# Channel shortening by hydrogen from source and drain

**Student:** The source and drain edges of a channel stay where they are during an anneal. How can the channel become shorter?

**Lecturer:** Its length is redefined by doping. Let $x$ run from the source edge, $x=0$, to the drain edge, $x=L$, and let $N(x,t)$ be the density of hydrogen donors. Wherever $N$ exceeds a threshold $N_c$, the film counts as conducting and belongs to the contacts. The effective length $L_\text{eff}$ is the length of the part that remains below $N_c$. The statement to examine is

$$L_\text{eff}=L-4\sqrt{Dt}\;\mathrm{erfc}^{-1}\!\left(\frac{N_c}{N_s}\right),\qquad 0<N_c<N_s .$$

Here $N_s$ is the density held at both edges, $D$ the diffusion coefficient and $t$ the anneal time. The symbol $\mathrm{erfc}^{-1}$ means the inverse function of $\mathrm{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-s^2}ds$, not its reciprocal.

**Student:** Which premises go into it?

**Lecturer:** Hydrogen diffuses along $x$ with constant $D$. It is neither trapped nor lost, and each hydrogen counts as one donor. The channel contains none at $t=0$, and both edges are held at $N_s$ from then on. The last premise is that the two diffusion profiles do not overlap.

**Student:** That last one bothers me. An error-function tail is positive at every depth, so two such profiles overlap as soon as $t>0$.

**Lecturer:** Then start with a model in which they can be strictly separate. Take eight sites, $j=0,\dots,7$, with spacing $a$, so that $L=7a$. Write $u_j=N_j/N_s$. Sites 0 and 7 are held at $u=1$, and the six sites between them start at $u=0$. In each time step $\tau$, every inner site takes the mean of its two neighbours:

$$u_j(n+1)=\tfrac12\left[u_{j-1}(n)+u_{j+1}(n)\right].$$

**Student:** Why is that diffusion, and not just some averaging rule?

**Lecturer:** Subtract $u_j(n)$ from both sides:

$$u_j(n+1)-u_j(n)=\tfrac12\left[u_{j-1}(n)-2u_j(n)+u_{j+1}(n)\right].$$

For a smooth profile the left side tends to $\tau\,\partial u/\partial t$ and the right side to $\tfrac12a^2\,\partial^2u/\partial x^2$. So the rule becomes the diffusion equation when $a$ and $\tau$ go to zero with

$$D=\frac{a^2}{2\tau}$$

held fixed.

## Three steps by hand

**Student:** Fine. Let me run it. After one step, site 1 has $1/2$ and sites 2 and 3 have nothing.

**Lecturer:** And the drain side is the mirror image. Here are all three steps:

| Step $n$ | $u_1=u_6$ | $u_2=u_5$ | $u_3=u_4$ |
|---|---|---|---|
| 0 | 0 | 0 | 0 |
| 1 | 1/2 | 0 | 0 |
| 2 | 1/2 | 1/4 | 0 |
| 3 | 5/8 | 1/4 | 1/8 |

**Student:** In the last row sites 3 and 4 are neighbours and both contain hydrogen. Isn't that overlap?

**Lecturer:** No. Hydrogen moves by one site per step. After three steps the source has reached sites 1 to 3, and the drain has reached sites 4 to 6. No site has received hydrogen from both. For $n$ steps on a channel of $M$ spacings, the condition is $2n<M$. Here it reads $6<7$.

**Student:** Where does the effective length come in?

**Lecturer:** Choose $N_c/N_s=1/4$. The density equals the threshold at sites 2 and 5, so these sites mark the two fronts. Between them, sites 3 and 4 lie below the threshold. Each front has moved inward by $2a$, and therefore

$$L_\text{eff}=L-2(2a)=7a-4a=3a .$$

This is exact in the model. More generally, if $u_{j_c}(n)=N_c/N_s$ on the source side, $2n<M$, and sites below the threshold remain between the fronts, then $L_\text{eff}=L-2j_ca$. The structure is already that of the general statement: the drawn length minus twice the depth at which one single-edge profile falls to $N_c/N_s$.

## From the sites to the error function

**Student:** But I see no error function. I see $5/8$, $1/4$ and $1/8$.

**Lecturer:** Those fractions have a closed form. Follow the averaging rule backwards from site $j$. Each step chooses the left or right neighbour with probability $1/2$. A path that meets the source edge collects the value 1, and a path that does not meet it collects the initial value 0. Hence $u_j(n)$ is the probability that a symmetric random walk covers the distance $j$ to the edge within $n$ steps.

Let $S_n$ be the net displacement towards the edge. A walk that ends at $S_n\ge j$ has certainly reached the edge. The walks that reached it but ended at $S_n<j$ can be reflected at their first arrival, which pairs them one to one with the walks ending at $S_n>j$. So

$$u_j(n)=P(S_n\ge j)+P(S_n>j).$$

**Student:** For $n=3$ and $j=1$ that would be $4/8+1/8=5/8$. It agrees with the table. And the limit?

**Lecturer:** Hold $x=ja$ and $t=n\tau$ fixed while the spacing shrinks. The displacement $S_n$ has variance $n$, and by the central limit theorem each of the two probabilities tends to $\tfrac12\mathrm{erfc}(j/\sqrt{2n})$. With $a^2/\tau=2D$,

$$\frac{j}{\sqrt{2n}}=\frac{x}{a\sqrt{2t/\tau}}=\frac{x}{2\sqrt{Dt}},$$

so that the profile of one edge becomes

$$\frac{N(x,t)}{N_s}=\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

Setting $N=N_c$ gives the front depth

$$x_c=2\sqrt{Dt}\;\mathrm{erfc}^{-1}\!\left(\frac{N_c}{N_s}\right).$$

**Student:** And the 4 in the general statement is this 2, counted once for each edge.

**Lecturer:** Yes: $L_\text{eff}=L-2x_c$.

## Numbers for a short channel

**Student:** Then give me nanometres.

**Lecturer:** Take a model In₂O₃ channel with $L=$ 70 nm, annealed at 250 °C for 1500 s. I assume $D=$ 10⁻¹⁵ cm²/s at this temperature, an edge density $N_s=$ 4 × 10¹⁹ cm⁻³ and a threshold $N_c=$ 10¹⁹ cm⁻³. The results therefore belong to the model, not to a measured film. The temperature enters through $D$.

Three steps must fill the anneal time, so $\tau=t/3=$ 500 s. The spacing follows from $a=\sqrt{2D\tau}=$ 10 nm. It is a cell width of the model, not a distance between atoms. Seven such cells fill the channel.

The eight-site model then gives $L_\text{eff}=3a=$ 30.00 nm. For the general statement we need

$$2\sqrt{Dt}=\text{24.5 nm},\qquad \mathrm{erfc}^{-1}(1/4)=\text{0.8134} .$$

Each front moves by $x_c=$ 19.92 nm, and $L_\text{eff}=$ 30.15 nm.

**Student:** That is suspiciously close. You picked the threshold.

**Lecturer:** I picked one that falls on a site, because the model has no front between sites. Try the other one that leaves sites below threshold between the fronts, $N_c/N_s=5/8$. The fronts are now at sites 1 and 6, and the model gives $5a=$ 50.00 nm. The general statement gives 53.07 nm. The difference is larger than before.

**Student:** So the eight sites do not reproduce the error function.

**Lecturer:** They reproduce the rule $L_\text{eff}=L-2x_c$ exactly, with their own profile in place of the error function. To see the profiles approach each other, make the cells 9 times narrower. Fixed $D$ makes each step 81 times shorter, so the same anneal takes 243 steps. Here are the densities for one edge alone, with $a$ still denoting the original spacing:

| Depth | $u$, three steps | $u$, 243 steps | $\mathrm{erfc}(x/2\sqrt{Dt})$ |
|---|---|---|---|
| $a$ | 5/8 | 0.5646 | 0.5637 |
| $2a$ | 1/4 | 0.2482 | 0.2482 |
| $3a$ | 1/8 | 0.08369 | 0.08326 |

At all three depths, the fine model lies within one percent of the error function.

## What overlap does

**Student:** You said "for one edge alone". What happened to your strict separation?

**Lecturer:** Refinement destroys it. With cells $m$ times narrower, the channel has $7m$ spacings and the anneal takes $3m^2$ steps. The condition $2n<M$ becomes $6m^2<7m$, or $m<7/6$. Among whole numbers, $m=1$ is the one that satisfies it. In the continuum your objection therefore stands: the profiles have tails, and the formula for two edges becomes an approximation.

**Student:** In which direction is it wrong?

**Lecturer:** Compare the true two-edge density with the profile of the source alone. Both obey the same diffusion equation, start from zero and equal $N_s$ at $x=0$. At $x=L$ the two-edge density is $N_s$, while the single-edge profile is smaller. By the comparison principle for the diffusion equation, the two-edge density is nowhere below the single-edge one. The same holds for the drain. The true conducting regions thus include those of the formula, and as long as the formula gives a positive length, that length cannot be too short.

**Student:** By how much is it too long here?

**Lecturer:** Separation of variables solves the problem with both edges held:

$$\frac{N}{N_s}=1-\frac4\pi\sum_{k=0}^{\infty}\frac{1}{2k+1}\sin\frac{(2k+1)\pi x}{L}\;e^{-(2k+1)^2\pi^2Dt/L^2}.$$

At the edges every sine vanishes and $N=N_s$. At $t=0$ the sum is the sine series of the constant 1, so $N=0$ inside. Summing ten terms and locating the two points with $N=N_c$ gives $L_\text{eff}=$ 29.82 nm. The formula is too long by 0.33 nm.

Anneal time $t$ is varied in the plot of $L_\text{eff}$ from the formula and from the series, with $L=$ 70 nm, $D=$ 10⁻¹⁵ cm²/s and $N_c/N_s=1/4$ held fixed. The two curves nearly coincide at first. Later the series falls away ever more steeply and comes close to zero, while the formula still leaves a clear channel.

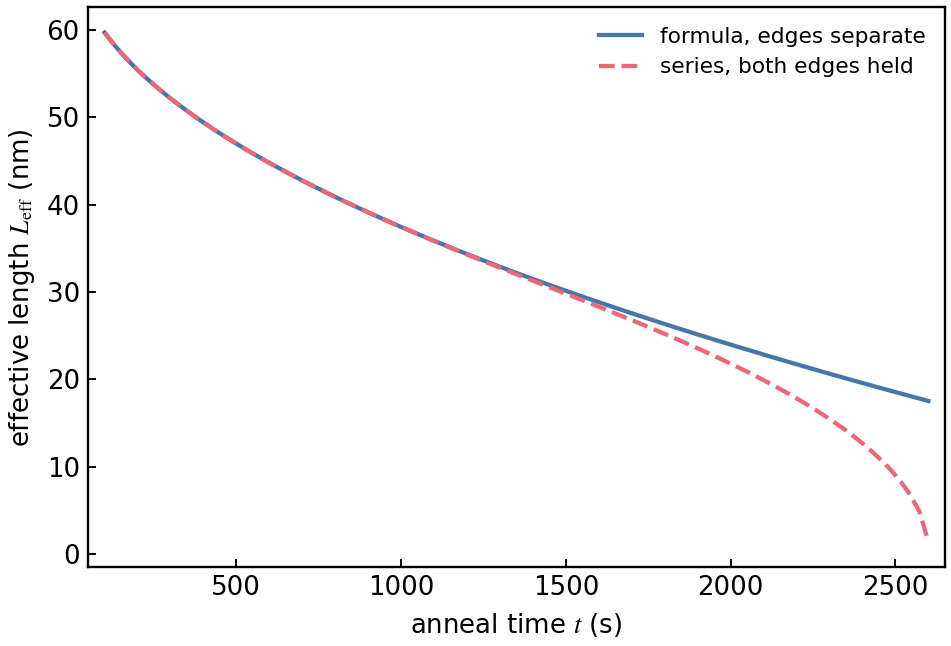

**Student:** Can the eight sites show overlap too?

**Lecturer:** Let them take a fourth step. Then $2n=8$ exceeds $M=7$. Site 3 takes the mean of sites 2 and 4:

$$u_3(4)=\tfrac12\left(\tfrac14+\tfrac18\right)=\tfrac3{16}.$$

With the source alone, site 4 would have been empty after three steps, and site 3 would now hold $1/8$.

**Student:** So with a threshold of $3/16$, the single-edge profile would leave site 3 below threshold, but the real one reaches it.

**Lecturer:** And by symmetry the same happens at site 4. The other inner sites hold $5/8$ and $3/8$, so no site remains below the threshold and the channel is bridged. Treating the edges separately would still have left sites 3 and 4 as a channel. That is what the condition on overlap protects against. When it holds, each front can be found from its own edge, and if sites below the threshold remain between the fronts, the two depths are subtracted from $L$.